\section*{Tunnelling rate of an atom or negative ion in a static field}

\paragraph{What is assumed.}
Atomic units are used: $\hbar$, the electron mass, the elementary charge and the Coulomb constant equal one. One nonrelativistic electron moves about a fixed core, in a central potential that equals $-Z/r$ beyond a radius $a$. For a neutral atom $Z=1$, and for a singly charged negative ion $Z=0$. Without a field the electron occupies a normalised bound state of energy $-k^2/2$ with the tail
\begin{equation}\label{tail}
\psi_0\simeq C\,k^{3/2}(kr)^{n-1}e^{-kr}\,Y_{lm}(\theta,\varphi),\qquad n=\frac{Z}{k},
\end{equation}
at large $r$. The value of $n$ follows from cancelling the $1/r$ terms in the radial equation and need not be an integer. The $Y_{lm}$ are normalised to one on the unit sphere, $C$ is real, and $\mu=|m|$. We assume that no other bound state with the same $m$ has the same energy.

A uniform field $F>0$ along $z$ adds the potential energy $Fz$, so the electron escapes towards negative $z$ and $m$ is conserved. We seek the leading term of the decay rate in the limit
\begin{equation}
\epsilon=\frac{F}{k^3}\to0
\end{equation}
at fixed $n$, $l$, $m$ and $ka$. The decaying state is the solution that goes over into $\psi_0$ near the core and consists of outgoing waves far from it. The rate $w$ is its outward probability flux. The imaginary part $-w/2$ of its energy is dropped, consistently with the result, which is exponentially small in $1/\epsilon$.

\paragraph{Why the unshifted energy may be used.}
The state $\psi_0$ has definite parity, so $\langle z\rangle=0$, and nondegenerate perturbation theory gives a shift that starts at order $F^2$. The relative change of $k$ is then $O(\epsilon^2)$. The exponent of the rate will turn out to be $-2/(3\epsilon)$, so it changes by $O(\epsilon)$, which vanishes in the limit. A shift linear in $F$ would change the exponent at order one; the premise of nondegeneracy excludes this.

\paragraph{Why the equation separates despite the core.}
Introduce parabolic coordinates $\xi=r+z$ and $\eta=r-z$, so that $r=(\xi+\eta)/2$, $z=(\xi-\eta)/2$, and the distance from the axis is $\sqrt{\xi\eta}$. The Laplacian is
\begin{equation}
\nabla^2=\frac{4}{\xi+\eta}\left(\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right)+\frac{1}{\xi\eta}\,\partial_\varphi^2 .
\end{equation}
Since $r\ge\eta/2$, every paraboloid of constant $\eta>2a$ lies wholly outside the core. There the Schr\"odinger equation reads $\nabla^2\psi+(-k^2+2Z/r-2Fz)\psi=0$. Multiplication by $(\xi+\eta)/4$ turns its operator into a part in $\xi$ plus a part in $\eta$. With
\begin{equation}\label{channels}
\psi=\frac{e^{im\varphi}}{\sqrt{2\pi\eta}}\sum_{j=0}^{\infty}u_j(\xi)\,\chi_j(\eta)
\end{equation}
and separation constants $\beta_j$, one obtains
\begin{equation}\label{xieq}
(\xi u_j')'+\left(\beta_j-\frac{\mu^2}{4\xi}-\frac{k^2\xi}{4}-\frac{F\xi^2}{4}\right)u_j=0,
\end{equation}
\begin{equation}\label{etaeq}
\chi_j''+\left(\frac{Z-\beta_j}{\eta}+\frac{1-\mu^2}{4\eta^2}-\frac{k^2}{4}+\frac{F\eta}{4}\right)\chi_j=0 .
\end{equation}
The factor $\eta^{-1/2}$ in \eqref{channels} has removed the first derivative from \eqref{etaeq}. The field confines the motion in $\xi$ and opens the motion in $\eta$, so each channel $j$ is a one-dimensional barrier problem.

\paragraph{What the transverse motion contributes.}
With $u_j$ regular at the origin and decaying at infinity, \eqref{xieq} is a Sturm--Liouville problem for $\beta_j$. Its eigenfunctions are complete and can be taken real, with $\int_0^\infty u_iu_j\,d\xi=\delta_{ij}$. At $F=0$ the substitution $u_j=\xi^{\mu/2}e^{-k\xi/2}L(k\xi)$ gives Laguerre's equation, with polynomial solutions $L_j^{\mu}$ for
\begin{equation}
\beta_j=k\left(j+\frac{\mu+1}{2}\right).
\end{equation}
The lowest normalised function is
\begin{equation}\label{uzero}
u_0=\left(\frac{k^{\mu+1}}{\mu!}\right)^{1/2}\xi^{\mu/2}e^{-k\xi/2}.
\end{equation}
These functions are confined to $\xi$ of order $1/k$, where the field term in \eqref{xieq} is of order $\epsilon$ relative to the term $k^2\xi/4$. The field therefore changes $u_j$ and $\beta_j$ by relative amounts $O(\epsilon)$. We follow the channel $j=0$ first, write $\chi=\chi_0$, and define
\begin{equation}
\nu=\frac{Z-\beta_0}{k}=n-\frac{\mu+1}{2}.
\end{equation}

\paragraph{Why a one-dimensional current is the whole rate.}
The scale factors of the coordinates are $h_\xi=\frac12\sqrt{(\xi+\eta)/\xi}$, $h_\eta=\frac12\sqrt{(\xi+\eta)/\eta}$ and $h_\varphi=\sqrt{\xi\eta}$. On a paraboloid of constant $\eta$ the normal current density is $h_\eta^{-1}\,\mathrm{Im}(\psi^*\partial_\eta\psi)$ and the area element is $h_\xi h_\varphi\,d\xi\,d\varphi$. Because $h_\xi h_\varphi/h_\eta=\eta$, the flux is
\begin{equation}\label{flux}
w=\int_0^{2\pi}\!d\varphi\int_0^\infty\!d\xi\;\eta\,\mathrm{Im}(\psi^*\partial_\eta\psi)=\sum_j\mathrm{Im}\left(\chi_j^*\frac{d\chi_j}{d\eta}\right).
\end{equation}
The derivative of $\eta^{-1/2}$ gives a real term, which drops out, and orthogonality removes the cross terms between channels.

\paragraph{Where the angular factor comes from.}
For $k\eta\gg1$ and $\xi$ of order $1/k$, the angle $\theta$ is close to $\pi$ and $\sin^2\theta=4\xi\eta/(\xi+\eta)^2\simeq4\xi/\eta$. The spherical harmonic obeys
\begin{equation}
|Y_{lm}|^2=\frac{2l+1}{4\pi}\,\frac{(l-\mu)!}{(l+\mu)!}\,\sin^{2\mu}\theta\,\left[P_l^{(\mu)}(\cos\theta)\right]^2,
\end{equation}
where $P_l^{(\mu)}$ is the $\mu$th derivative of the Legendre polynomial. Rodrigues' formula gives $|P_l^{(\mu)}(\pm1)|=(l+\mu)!/[2^\mu\mu!\,(l-\mu)!]$. Near the axis, therefore,
\begin{equation}\label{angular}
|Y_{lm}|^2\simeq\frac{2^\mu f}{4\pi\,\mu!}\left(\frac{\xi}{\eta}\right)^{\mu},\qquad
f=\frac{(2l+1)\,(l+\mu)!}{2^\mu\,\mu!\,(l-\mu)!}.
\end{equation}
In \eqref{tail} we may put $r\simeq\eta/2$ in the power. The exponential must keep both coordinates, since $k\xi$ is of order one. Up to a constant sign, which does not affect the flux,
\begin{equation}
\psi_0\simeq Ck^{3/2}\left(\frac{k\eta}{2}\right)^{n-1}\left(\frac{2^{\mu-1}f}{\mu!}\right)^{1/2}\left(\frac{\xi}{\eta}\right)^{\mu/2}e^{-k(\xi+\eta)/2}\,\frac{e^{im\varphi}}{\sqrt{2\pi}}.
\end{equation}
The dependence on $\xi$ is that of \eqref{uzero}. Projecting on $u_0$ and comparing with \eqref{channels} gives, with $x=k\eta$,
\begin{equation}\label{inner}
\chi\simeq C\sqrt{fk}\,\left(\frac{x}{2}\right)^{\nu}e^{-x/2},
\end{equation}
with relative corrections $O(1/x)$.

\paragraph{Where the field-free tail can be matched.}
In the variable $x$, equation \eqref{etaeq} becomes
\begin{equation}\label{barrier}
\frac{d^2\chi}{dx^2}=q^2\chi,\qquad q^2=\frac{1-\epsilon x}{4}-\frac{\nu}{x}-\frac{1-\mu^2}{4x^2}.
\end{equation}
The outer turning point is $x_t=1/\epsilon-4\nu+O(\epsilon)$. The semiclassical condition $|dq/dx|\ll|q|^2$ holds for $x\gg1$ and $|x-x_t|\gg\epsilon^{-1/3}$. For $1\ll x\ll1/\epsilon$ the field lowers $q$ by $\epsilon x/4$, so up to a point $x_0$ it changes the exponent $\int q\,dx$ by $\epsilon x_0^2/8$. The field-free form \eqref{inner} and the semiclassical form thus hold together in the window
\begin{equation}
1\ll x_0\ll\epsilon^{-1/2}.
\end{equation}
The choice $x_0=\epsilon^{-1/3}$ lies in this window, and outside the core, as $\epsilon\to0$. There $q(x_0)\to1/2$.

\paragraph{Why the turning point adds no numerical factor.}
Near $x_t$ one has $q^2\simeq\epsilon(x_t-x)/4$. With $s=(\epsilon/4)^{1/3}(x_t-x)$, equation \eqref{barrier} is Airy's equation $d^2\chi/ds^2=s\chi$. The combination $\mathrm{Bi}(s)+i\,\mathrm{Ai}(s)$ behaves as $\pi^{-1/2}s^{-1/4}\exp(\frac23s^{3/2})$ for $s\to+\infty$ and as $\pi^{-1/2}|s|^{-1/4}\exp(\frac23i|s|^{3/2}+i\pi/4)$ for $s\to-\infty$. Its phase grows with $x$ outside the barrier, so it is the outgoing solution, and its two limits have the same coefficient. With $p=\sqrt{-q^2}$ and a real constant $D$,
\begin{equation}\label{connect}
\chi\simeq
\begin{cases}
D\,q^{-1/2}\exp\left(\int_x^{x_t}q\,dx'\right), & x<x_t,\\[4pt]
D\,p^{-1/2}\exp\left(i\int_{x_t}^{x}p\,dx'+i\pi/4\right), & x>x_t.
\end{cases}
\end{equation}
Since $d/d\eta=k\,d/dx$, the second line inserted in \eqref{flux} gives $w=kD^2$ for this channel. The first line, evaluated at $x_0$, gives $D^2=\frac12\chi(x_0)^2e^{-2S}$. Hence
\begin{equation}\label{wS}
w=\frac{k}{2}\,\chi(x_0)^2\,e^{-2S},\qquad S=\int_{x_0}^{x_t}q\,dx .
\end{equation}

\paragraph{Why the small term $\nu/x$ must be kept.}
This term acts over the whole width of the barrier, and its integral grows logarithmically. Expanding $q$ to first order in it gives
\begin{equation}
q\simeq\frac12\sqrt{1-\epsilon x}-\frac{\nu}{x\sqrt{1-\epsilon x}}.
\end{equation}
The two integrals are
\begin{equation}
\frac12\int_{x_0}^{1/\epsilon}\sqrt{1-\epsilon x}\,dx=\frac{(1-\epsilon x_0)^{3/2}}{3\epsilon}=\frac{1}{3\epsilon}-\frac{x_0}{2}+O(\epsilon x_0^2),
\end{equation}
\begin{equation}
\int_{x_0}^{1/\epsilon}\frac{dx}{x\sqrt{1-\epsilon x}}=2\,\mathrm{artanh}\sqrt{1-\epsilon x_0}=\ln\frac{4}{\epsilon x_0}+O(\epsilon x_0).
\end{equation}
At the inner end the omitted terms of $q$ are of order $x^{-2}$ and integrate to $O(1/x_0)$. At the outer end the expansion and the replacement of $x_t$ by $1/\epsilon$ affect an interval of order one, in which $q=O(\epsilon^{1/2})$, so they contribute $O(\epsilon^{1/2})$. The field-induced change of $\nu$ contributes $O(\epsilon\ln\epsilon)$. For $x_0=\epsilon^{-1/3}$ all these errors vanish in the limit, leaving
\begin{equation}\label{action}
S\simeq\frac{1}{3\epsilon}-\frac{x_0}{2}-\nu\ln\frac{4}{\epsilon x_0}.
\end{equation}

\paragraph{How the matching point disappears.}
Insert \eqref{inner} and \eqref{action} in \eqref{wS}:
\begin{equation}
w=\frac{k^2}{2}\,C^2f\left(\frac{x_0}{2}\right)^{2\nu}e^{-x_0}\left(\frac{4}{\epsilon x_0}\right)^{2\nu}e^{x_0-2/(3\epsilon)}.
\end{equation}
Both the exponentials and the powers of $x_0$ cancel. With $2\nu=2n-|m|-1$,
\begin{equation}\label{rate}
\boxed{\,w=C^2f\,\frac{k^2}{2}\left(\frac{2k^3}{F}\right)^{2n-|m|-1}\exp\left(-\frac{2k^3}{3F}\right)}
\end{equation}
where $f$ is given by \eqref{angular}.

\paragraph{Why the other channels drop out.}
In channel $j$ the parameter $\nu$ is replaced by $\nu-j$. The field-free solution of \eqref{etaeq} behaves as $x^{\nu-j}e^{-x/2}$, with a coefficient independent of $F$. The same steps then give a flux proportional to $\epsilon^{-2(\nu-j)}e^{-2/(3\epsilon)}$, which is of order $\epsilon^{2j}$ relative to \eqref{rate}. Thus \eqref{rate} is the leading term of the total rate for $F\ll k^3$ under the stated premises. The core enters it through $k$ and $C$.

\paragraph{Two cases in which $C$ is known.}
The hydrogen ground state is $\psi_0=2e^{-r}Y_{00}$, so $k=n=f=1$ and $C=2$. Equation \eqref{rate} gives $w=(4/F)\exp[-2/(3F)]$.

For an $s$ state in a potential of zero range, $Z=n=0$ and $f=1$, and the tail \eqref{tail} is the wave function at every $r>0$. Normalisation requires $C^2k\int_0^\infty e^{-2kr}dr=1$, so $C^2=2$. The power in \eqref{rate} is $-1$, and
\begin{equation}\label{zero}
w=\frac{F}{2k}\exp\left(-\frac{2k^3}{3F}\right).
\end{equation}
Here $\nu=-1/2$ although there is no Coulomb tail: the factor $F$ comes from the transverse separation constant $\beta_0=k/2$.

\paragraph{Field detachment of H$^-$.}
As a model of H$^-$, assume one active electron in a zero-range $s$ state, with its binding energy equal to the given affinity of $0.754$ eV. The numbers that follow belong to this model. In terms of the Hartree energy $E_h$, the Bohr radius $a_0$ and the elementary charge $e$, the atomic units of field and time are $E_h/(ea_0)$ and $\hbar/E_h$.

The binding energy gives $k=0.235$ in atomic units, a decay length $1/k$ of $0.225$ nm, and a characteristic field $k^3$ of $6.71$ V/nm. In a given field of $0.2$ V/nm the small parameter is $\epsilon=0.0298$. To leading order the barrier ends on the axis at $|z|=k^2/(2F)$, which is $3.77$ nm from the core. The exponent is $2k^3/(3F)=22.36$, and the prefactor $F/(2k)$ corresponds to $3.42 \times 10^{13}\ \mathrm{s}^{-1}$. Equation \eqref{zero} then gives the leading-order detachment rate and lifetime
\begin{equation}
w=6600\ \mathrm{s}^{-1},\qquad \frac{1}{w}=1.5 \times 10^{-4}\ \mathrm{s}.
\end{equation}

The steep fall of the lifetime flattens as the field grows, as the plot of $1/w$ from \eqref{zero} against $F$ shows for the fixed binding energy of 0.754 eV. Halving the given field of 0.2 V/nm lengthens the lifetime by about 10 orders of magnitude, whereas doubling it shortens the lifetime by about 5. Almost all of this change comes from the exponent $2k^3/(3F)$, since the prefactor supplies only a factor of 2 in each case.

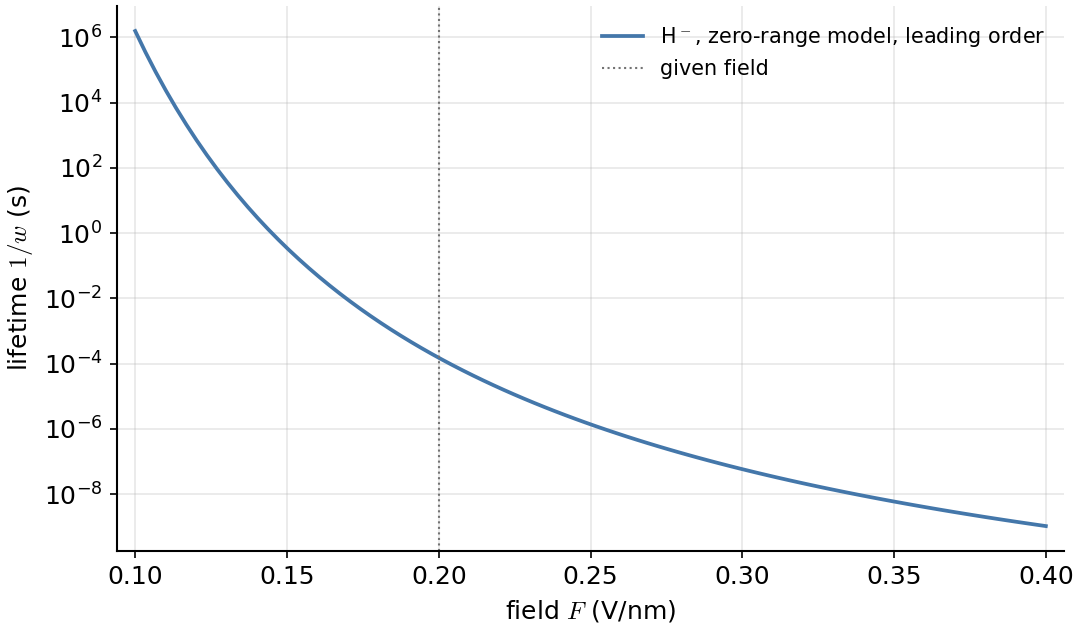

